\section*{Current susceptibilities at an $l=1$ Pomeranchuk point}

\textbf{Problem.} Find the static susceptibility of an $l=1$ order parameter with a general radial form factor in an isotropic Fermi liquid. Show that it stays finite as $F_1\to-3$ when the order parameter is the charge or spin current. Construct an order parameter whose susceptibility diverges, and evaluate both for a model liquid.

\subsection*{Premises and conventions}

We work in three dimensions at zero temperature, with $\hbar=1$, a large volume $V$ and spin index $\sigma=\pm1$. We abbreviate $\int_{\mathbf p\sigma}=\sum_\sigma\int d^3p/(2\pi)^3$, and $\langle\dots\rangle_\Omega$ is the average over directions. The charge channel ($c=s$) has the weight $\tau_\sigma=1$ and the spin channel ($c=a$) the weight $\tau_\sigma=\sigma$. The unit of charge and the factor $1/2$ of the spin are omitted from densities and currents.

\textbf{P1.} Fermions of bare mass $m$ interact through a short-range, spin-independent pair potential $W$:
\begin{equation}
H=\sum_i\frac{\mathbf p_i^2}{2m}+\sum_{i<j}W(|\mathbf r_i-\mathbf r_j|).
\label{eq:H}
\end{equation}
The ground state is homogeneous, isotropic and unpolarised, with density $n=p_F^3/3\pi^2$.

\textbf{P2.} The system is a normal Fermi liquid. A change $\delta n_{\mathbf p\sigma}$ of the quasiparticle distribution changes $(E-\mu N)/V$ by
\begin{equation}
\mathcal E_0=\int_{\mathbf p\sigma}\xi_p\,\delta n_{\mathbf p\sigma}
+\frac12\int_{\mathbf p\sigma}\int_{\mathbf p'\sigma'}f_{\mathbf p\sigma,\mathbf p'\sigma'}\,\delta n_{\mathbf p\sigma}\,\delta n_{\mathbf p'\sigma'},
\label{eq:landau}
\end{equation}
where $\xi_p=v_F(p-p_F)$, $v_F=p_F/m^*$ and $f=f^s+\sigma\sigma'f^a$. The density of states of both spins and the Landau parameters are
\begin{equation}
N(0)=\frac{m^*p_F}{\pi^2}=\frac{3nm^*}{p_F^2},\qquad
N(0)f^c=\sum_lF_l^c\,P_l(\hat{\mathbf p}\cdot\hat{\mathbf p}').
\label{eq:dos}
\end{equation}
We take $1+F_l^c/(2l+1)>0$ for all $l$ and drop the index $c$ where a formula holds in both channels.

\textbf{P3.} A quasiparticle $(\mathbf p,\sigma)$ at the Fermi surface carries one particle, the spin $\sigma$ and the momentum $\mathbf p$. Adding it changes the mean occupation of the bare states by
\begin{equation}
\delta\langle a^\dagger_{\mathbf k\sigma'}a_{\mathbf k\sigma'}\rangle
=Z\,\delta_{\mathbf k\mathbf p}\,\delta_{\sigma\sigma'}+\frac1V\,b_{\sigma\sigma'}(\mathbf k,\mathbf p).
\label{eq:cloud}
\end{equation}
Here $Z$ is the quasiparticle residue, and the background $b$ is a function with finite $\int d^3k\,k\,|b|$.

\textbf{P4.} In a weak field the states keep their labels $\delta n$ and their energies follow from perturbation theory. For slow variations in space and time the relations of the uniform liquid hold locally, and $\delta n$ obeys Landau's kinetic equation with collisions that conserve particle number and spin.

\textbf{P5.} The point $F_1^a=-3$ is approached from above by varying the interaction at fixed $n$ and $m$. On the way $m^*$ and $Z$ tend to finite positive limits $m^*_{\rm cr}$ and $Z_{\rm cr}$, and $b$ tends to a limit with $\int d^3k\,k\,|b-b_{\rm cr}|\to0$.

\subsection*{Step 1. The vertex of an $l=1$ operator}

Consider the order parameters
\begin{equation}
O_g=\sum_{\mathbf k\sigma}\tau_\sigma\,\frac{k_z}{m}\,g(k)\,a^\dagger_{\mathbf k\sigma}a_{\mathbf k\sigma},\qquad g(p_F)=1,
\label{eq:O}
\end{equation}
with a real, bounded radial form factor $g$ that is continuous at $p_F$. The choice $g=1$ is the total charge or spin current, for which we write the index $J$. All $O_g$ have the same bare matrix element on the Fermi surface, and all have zero ground-state mean by isotropy.

Insert \eqref{eq:cloud} into \eqref{eq:O}. The background is unchanged when both spins are reversed, so its spin sum with $\tau_{\sigma'}$ is proportional to $\tau_\sigma$. By isotropy, the integral of $\mathbf k\,b$ over the directions of $\mathbf k$ points along $\mathbf p$. A radial weight $w(k)$ for each channel is therefore defined by
\begin{equation}
\sum_{\sigma'}\tau_{\sigma'}\int\frac{k^2\,d\Omega_{\mathbf k}}{(2\pi)^3}\,\mathbf k\,b_{\sigma\sigma'}(\mathbf k,\mathbf p)=\tau_\sigma\,\mathbf p\,w(k),
\end{equation}
and $w$ is integrable by P3. One quasiparticle thus adds $\tau_\sigma(p_z/m)\Lambda_gZ$ to the mean of $O_g$, where the vertex $\Lambda_g$ is defined by
\begin{equation}
\Lambda_gZ=Z+\int_0^\infty w(k)\,g(k)\,dk.
\label{eq:vertex}
\end{equation}
Summing over quasiparticles gives, to first order in $\delta n$,
\begin{equation}
\frac{\langle O_g\rangle}{V}=\Lambda_gZ\int_{\mathbf p\sigma}\tau_\sigma\,\frac{p_z}{m}\,\delta n_{\mathbf p\sigma}.
\label{eq:mean}
\end{equation}
By \eqref{eq:vertex}, the vertex depends on the values of $g$ away from the Fermi surface.

\subsection*{Step 2. The static susceptibility}

Add $-hO_g$ to $H$ and define $\chi_g$ by the equilibrium energy change per volume, $-\chi_gh^2/2$. At fixed $\delta n$, the first-order shift is $-h$ times \eqref{eq:mean}. The second-order shift of the unperturbed ground state is $-\chi_g^{\rm inc}h^2/2$, with the incoherent part
\begin{equation}
\chi_g^{\rm inc}=\frac2V\sum_{\nu\ne0}\frac{|\langle\nu|O_g|0\rangle|^2}{E_\nu-E_0}\ge0.
\label{eq:inc}
\end{equation}
The operator $O_g$ conserves momentum and spin, whereas a single quasiparticle--quasihole pair of equal spins has nonzero momentum. Single pairs are therefore absent from this sum, and the redistribution of quasiparticles has to be added separately. Since $\delta n$ will be of order $h$, terms in $h^2\delta n$ are of third order. To second order,
\begin{equation}
\mathcal E=\mathcal E_0-h\,\Lambda_gZ\int_{\mathbf p\sigma}\tau_\sigma\frac{p_z}{m}\,\delta n_{\mathbf p\sigma}-\frac12\chi_g^{\rm inc}h^2.
\label{eq:Eh}
\end{equation}

Displace the Fermi surface of spin $\sigma$ by $\delta p=\tau_\sigma u(\hat{\mathbf p})/v_F$. Each spin has the density of states $N(0)/2$, so the first term of \eqref{eq:landau} is
\begin{equation}
\sum_\sigma\frac{N(0)}2\Big\langle\int_0^{\tau_\sigma u}\xi\,d\xi\Big\rangle_\Omega=\frac{N(0)}2\langle u^2\rangle_\Omega .
\end{equation}
In the second term the spin sum is $\sum_{\sigma\sigma'}\tau_\sigma\tau_{\sigma'}f=4f^c$. Decompose $u$ into parts $u_l$ that are spherical harmonics of degree $l$. The addition theorem gives
\begin{equation}
\big\langle N(0)f^c(\hat{\mathbf p}\cdot\hat{\mathbf p}')\,u_l(\hat{\mathbf p})\big\rangle_\Omega=\frac{F_l}{2l+1}\,u_l(\hat{\mathbf p}'),
\label{eq:add}
\end{equation}
and hence
\begin{equation}
\mathcal E_0=\frac{N(0)}2\sum_l\Big(1+\frac{F_l}{2l+1}\Big)\langle u_l^2\rangle_\Omega .
\end{equation}
The stiffness of the $l=1$ deformation vanishes at $F_1=-3$. This is the $l=1$ Pomeranchuk point.

The field term in \eqref{eq:Eh} couples to the harmonic $\cos\theta=\hat p_z$. The harmonics orthogonal to it cost positive energy by P2 and vanish at the minimum. With $u=A\cos\theta$ and $\langle\cos^2\theta\rangle_\Omega=1/3$,
\begin{equation}
\mathcal E=\frac{N(0)}6\Big(1+\frac{F_1}3\Big)A^2-\frac{N(0)}3\,\frac{p_F}{m}\,\Lambda_gZ\,hA-\frac12\chi_g^{\rm inc}h^2.
\end{equation}
The condition $\partial\mathcal E/\partial A=0$ gives
\begin{equation}
A=\frac{p_F}{m}\,\frac{\Lambda_gZ}{1+F_1/3}\,h.
\label{eq:A}
\end{equation}
Substituting back, we find $\chi_g=\chi_g^{\rm qp}+\chi_g^{\rm inc}$ with the quasiparticle part
\begin{equation}
\chi_g^{\rm qp}=N(0)\Big(\frac{p_F}{m}\Big)^2\frac{(\Lambda_gZ)^2}{3(1+F_1/3)}
=\frac nm\,\frac{m^*}{m}\,\frac{(\Lambda_gZ)^2}{1+F_1/3},
\label{eq:chiqp}
\end{equation}
where the second form uses \eqref{eq:dos}. Whether this diverges depends on the behaviour of the vertex as $F_1\to-3$.

\subsection*{Step 3. The Ward identity from continuity}

Define the density and the current density of the channel, with $\tau_i$ the weight of particle $i$ and braces denoting the anticommutator:
\begin{equation}
\rho(\mathbf r)=\sum_i\tau_i\,\delta(\mathbf r-\mathbf r_i),\qquad
\mathbf j(\mathbf r)=\sum_i\frac{\tau_i}{2m}\{\mathbf p_i,\delta(\mathbf r-\mathbf r_i)\}.
\end{equation}
The potential in \eqref{eq:H} commutes with $\rho$, and the commutator with the kinetic energy gives
\begin{equation}
\partial_t\rho=i[H,\rho]=-\nabla\cdot\mathbf j.
\label{eq:cont}
\end{equation}
The volume integral of $j_z$ is $O_J$. By P3, P4 and \eqref{eq:mean}, a slowly varying $\delta n$ therefore carries
\begin{equation}
\delta\rho=\int_{\mathbf p\sigma}\tau_\sigma\,\delta n_{\mathbf p\sigma},\qquad
\mathbf j=\Lambda_JZ\int_{\mathbf p\sigma}\tau_\sigma\frac{\mathbf p}{m}\,\delta n_{\mathbf p\sigma}.
\label{eq:j1}
\end{equation}

A second expression for the current follows from the linearised kinetic equation without external field,
\begin{equation}
\partial_t\delta n_{\mathbf p\sigma}+\mathbf v_{\mathbf p}\cdot\nabla\big[\delta n_{\mathbf p\sigma}+\delta(\xi_p)\,\delta\varepsilon_{\mathbf p\sigma}\big]=I_{\mathbf p\sigma},
\end{equation}
where $\mathbf v_{\mathbf p}=\mathbf p/m^*$, $\delta\varepsilon_{\mathbf p\sigma}=\int_{\mathbf p'\sigma'}f\,\delta n_{\mathbf p'\sigma'}$ and $I$ is the collision integral. Multiply by $\tau_\sigma$ and integrate over momentum and spin. The collision term drops out by P4, leaving $\partial_t\delta\rho+\nabla\cdot\tilde{\mathbf j}=0$ with
\begin{equation}
\tilde{\mathbf j}=\int_{\mathbf p\sigma}\tau_\sigma\mathbf v_{\mathbf p}\,\delta n_{\mathbf p\sigma}
+\int_{\mathbf p'\sigma'}\delta n_{\mathbf p'\sigma'}\int_{\mathbf p\sigma}\tau_\sigma\mathbf v_{\mathbf p}\,\delta(\xi_p)\,f_{\mathbf p\sigma,\mathbf p'\sigma'}.
\end{equation}
In the inner integral the spin sum gives $2\tau_{\sigma'}f^c$ and the radial integral gives $N(0)/2$. The components of $\mathbf v_{\mathbf p}$ are $l=1$ harmonics, so by \eqref{eq:add} the inner integral equals $\tau_{\sigma'}\mathbf v_{\mathbf p'}F_1/3$. Thus
\begin{equation}
\tilde{\mathbf j}=\Big(1+\frac{F_1}3\Big)\int_{\mathbf p\sigma}\tau_\sigma\frac{\mathbf p}{m^*}\,\delta n_{\mathbf p\sigma}.
\label{eq:j2}
\end{equation}
By \eqref{eq:cont}, the currents \eqref{eq:j1} and \eqref{eq:j2} have the same divergence for any initial $\delta n$. Choose an $l=1$ deformation along $z$ whose amplitude varies with $z$. The common integral then has nonzero divergence, and the coefficients must agree:
\begin{equation}
\boxed{\;\Lambda_JZ=\frac{m}{m^*}\Big(1+\frac{F_1}3\Big)\;}
\label{eq:ward}
\end{equation}
The argument used the conservation of the charge or spin whose current is $\mathbf j$. Conservation of the current itself was not needed.

\subsection*{Step 4. The quasiparticle current susceptibility}

Insert \eqref{eq:ward} into \eqref{eq:chiqp}. The squared vertex supplies two factors $1+F_1/3$, and one of them cancels the denominator:
\begin{equation}
\boxed{\;\chi_J^{\rm qp}=\frac{n}{m^*}\Big(1+\frac{F_1}3\Big)\;}
\label{eq:result}
\end{equation}
The same cancellation in \eqref{eq:A} gives $A=v_Fh$. The Fermi surface moves by $\delta p=\tau_\sigma h\cos\theta$ whatever the value of $F_1$, because the force on the deformation and its stiffness contain the same factor.

In the charge channel $O_J$ is the total momentum along $z$ divided by $m$. A quasiparticle carries the momentum $\mathbf p$, so $\Lambda_JZ=1$, and \eqref{eq:ward} and \eqref{eq:result} become
\begin{equation}
\frac{m^*}{m}=1+\frac{F_1^s}3,\qquad \chi_J^{\rm qp}=\frac nm\quad\text{(charge)}.
\label{eq:charge}
\end{equation}
This susceptibility is constant for all $F_1^s>-3$. In the spin channel $m^*$ has a positive limit by P5, so $\chi_J^{\rm qp}$ vanishes linearly in $1+F_1^a/3$. Neither quasiparticle part diverges.

\subsection*{Step 5. The full current susceptibility}

It remains to exclude a divergence of $\chi_J^{\rm inc}$. Apply a longitudinal field $h(z)=h\cos qz$ with $q\ne0$:
\begin{equation}
H'=-\int h(z)\,j_z\,d^3r=-\sum_i\frac{\tau_i}{2m}\{p_{iz},h(z_i)\}.
\end{equation}
The unitary operator $U=\exp[i\sum_i\tau_i(h/q)\sin qz_i]$ commutes with the pair potential and gives $Up_{iz}U^\dagger=p_{iz}-\tau_ih(z_i)$. Expanding the square in the kinetic energy and using $\tau_i^2=1$, we obtain
\begin{equation}
H+H'=U\Big[H-\sum_i\frac{h(z_i)^2}{2m}\Big]U^\dagger .
\end{equation}
A unitary transformation preserves the spectrum. To order $h^2$ the ground-state energy therefore shifts by the mean of the last term in the homogeneous state, which is $-(n/2m)\int h(z)^2\,d^3r$. Comparison with $-(\chi_J/2)\int h(z)^2\,d^3r$ gives $\chi_J=n/m$ for each $q\ne0$ and in both channels.

For $q\to0$, P4 allows Step 2 to be applied locally. Subtracting \eqref{eq:result} then yields
\begin{equation}
\chi_J=\frac nm,\qquad
\chi_J^{\rm inc}=\frac nm\Big[1-\frac{m}{m^*}\Big(1+\frac{F_1}3\Big)\Big].
\label{eq:total}
\end{equation}
As $F_1^a\to-3$ the whole spin-current susceptibility passes into the incoherent part, and the sum stays fixed. The positivity in \eqref{eq:inc}, combined with \eqref{eq:charge}, also requires $F_1^a\le F_1^s$.

\subsection*{Step 6. A form factor that gives a divergence}

Work in the spin channel. By \eqref{eq:vertex}, the Ward identity \eqref{eq:ward} fixes the integral of $w$:
\begin{equation}
\int_0^\infty w\,dk=\frac m{m^*}\Big(1+\frac{F_1^a}3\Big)-Z\;\longrightarrow\;-Z_{\rm cr}.
\label{eq:wsum}
\end{equation}
At the Pomeranchuk point the background thus cancels the coherent contribution to the spin current. By P5, $\int|w-w_{\rm cr}|\,dk\to0$, so for any bounded $g$ the vertex has the limit
\begin{equation}
\lambda_g=Z_{\rm cr}+\int_0^\infty w_{\rm cr}\,g\,dk=\int_0^\infty w_{\rm cr}\,(g-1)\,dk.
\end{equation}
If $\lambda_g\ne0$, \eqref{eq:inc} and \eqref{eq:chiqp} give
\begin{equation}
\chi_g\ge\chi_g^{\rm qp}\sim\frac nm\,\frac{m^*_{\rm cr}}{m}\,\frac{\lambda_g^2}{1+F_1^a/3}\;\longrightarrow\;\infty .
\label{eq:pole}
\end{equation}

Such form factors exist. Take the window $g=1$ for $|k-p_F|<\Delta$ and $g=0$ elsewhere, with $\Delta<p_F$. Then
\begin{equation}
\lambda_g=Z_{\rm cr}+\int_{p_F-\Delta}^{p_F+\Delta}w_{\rm cr}\,dk.
\end{equation}
Because $w_{\rm cr}$ is integrable, the integral tends to zero with $\Delta$. For a sufficiently narrow window its magnitude is below $Z_{\rm cr}/2$, and so $\lambda_g>Z_{\rm cr}/2>0$.

Under P1--P5, in static linear response at long wavelength, the $l=1$ instability therefore appears as a divergence for each order parameter with $\lambda_g\ne0$, while the current susceptibility remains $n/m$.

\subsection*{Step 7. Numerical illustration}

Take a model liquid with $F_1^a=-2.7$ and $m^*/m=2$. Equation \eqref{eq:charge} gives $F_1^s=3.0$, so the condition $F_1^a\le F_1^s$ is met. The stiffness factor is $1+F_1^a/3=0.10$. For the spin current, \eqref{eq:ward}, \eqref{eq:result} and \eqref{eq:total} give
\begin{equation}
\Lambda_JZ=0.050,\qquad
\chi_J^{\rm qp}=0.050\,\frac nm,\qquad
\chi_J^{\rm inc}=0.950\,\frac nm .
\end{equation}

The window operator requires further model parameters. Assume $Z=0.4$, a half-width $\Delta=0.2\,p_F$, and a weight $w$ that is constant for $0<k<2p_F$ and zero beyond. Equation \eqref{eq:wsum} fixes this constant as $(\Lambda_JZ-Z)/2p_F$. Then \eqref{eq:vertex} and \eqref{eq:chiqp} give
\begin{equation}
\Lambda_gZ=Z+\frac{\Delta}{p_F}\,(\Lambda_JZ-Z)=0.330,\qquad
\chi_g^{\rm qp}=2.18\,\frac nm .
\end{equation}
In this model the quasiparticle part for the window already exceeds the full current susceptibility $n/m$.

Now let $F_1^a\to-3$ with $m^*$, $Z$, $\Delta$ and the shape of $w$ held fixed. The window vertex tends to $\lambda_g=Z(1-\Delta/p_F)=0.320$, and \eqref{eq:pole} and \eqref{eq:result} become
\begin{equation}
\chi_g^{\rm qp}\sim\frac{0.205}{1+F_1^a/3}\,\frac nm,\qquad
\chi_J^{\rm qp}=0.50\,\Big(1+\frac{F_1^a}3\Big)\frac nm .
\end{equation}
The susceptibility of the window operator diverges, while the quasiparticle susceptibility of the spin current goes to zero.

How close to the Pomeranchuk point must the liquid be before the two order parameters behave differently? The figure shows $\chi_g^{\rm qp}$ for the window and both parts of $\chi_J$ against $F_1^a$ on a logarithmic scale, with $m^*/m=2$, $Z=0.4$, $\Delta=0.2\,p_F$ and the shape of $w$ held fixed. The two quasiparticle parts are comparable at $F_1^a=0$ but differ by a factor of 44 at the marked value $F_1^a=-2.7$, beyond which $\chi_g^{\rm qp}$ grows without bound while $\chi_J^{\rm qp}$ falls to zero and $\chi_J^{\rm inc}$ approaches the full value $n/m$.

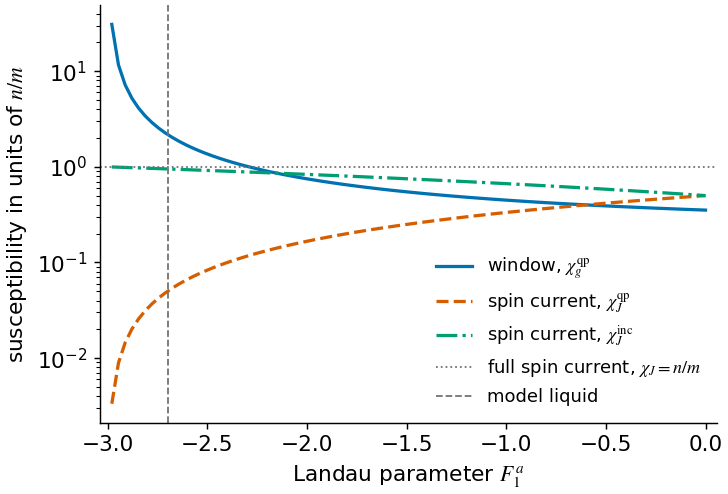

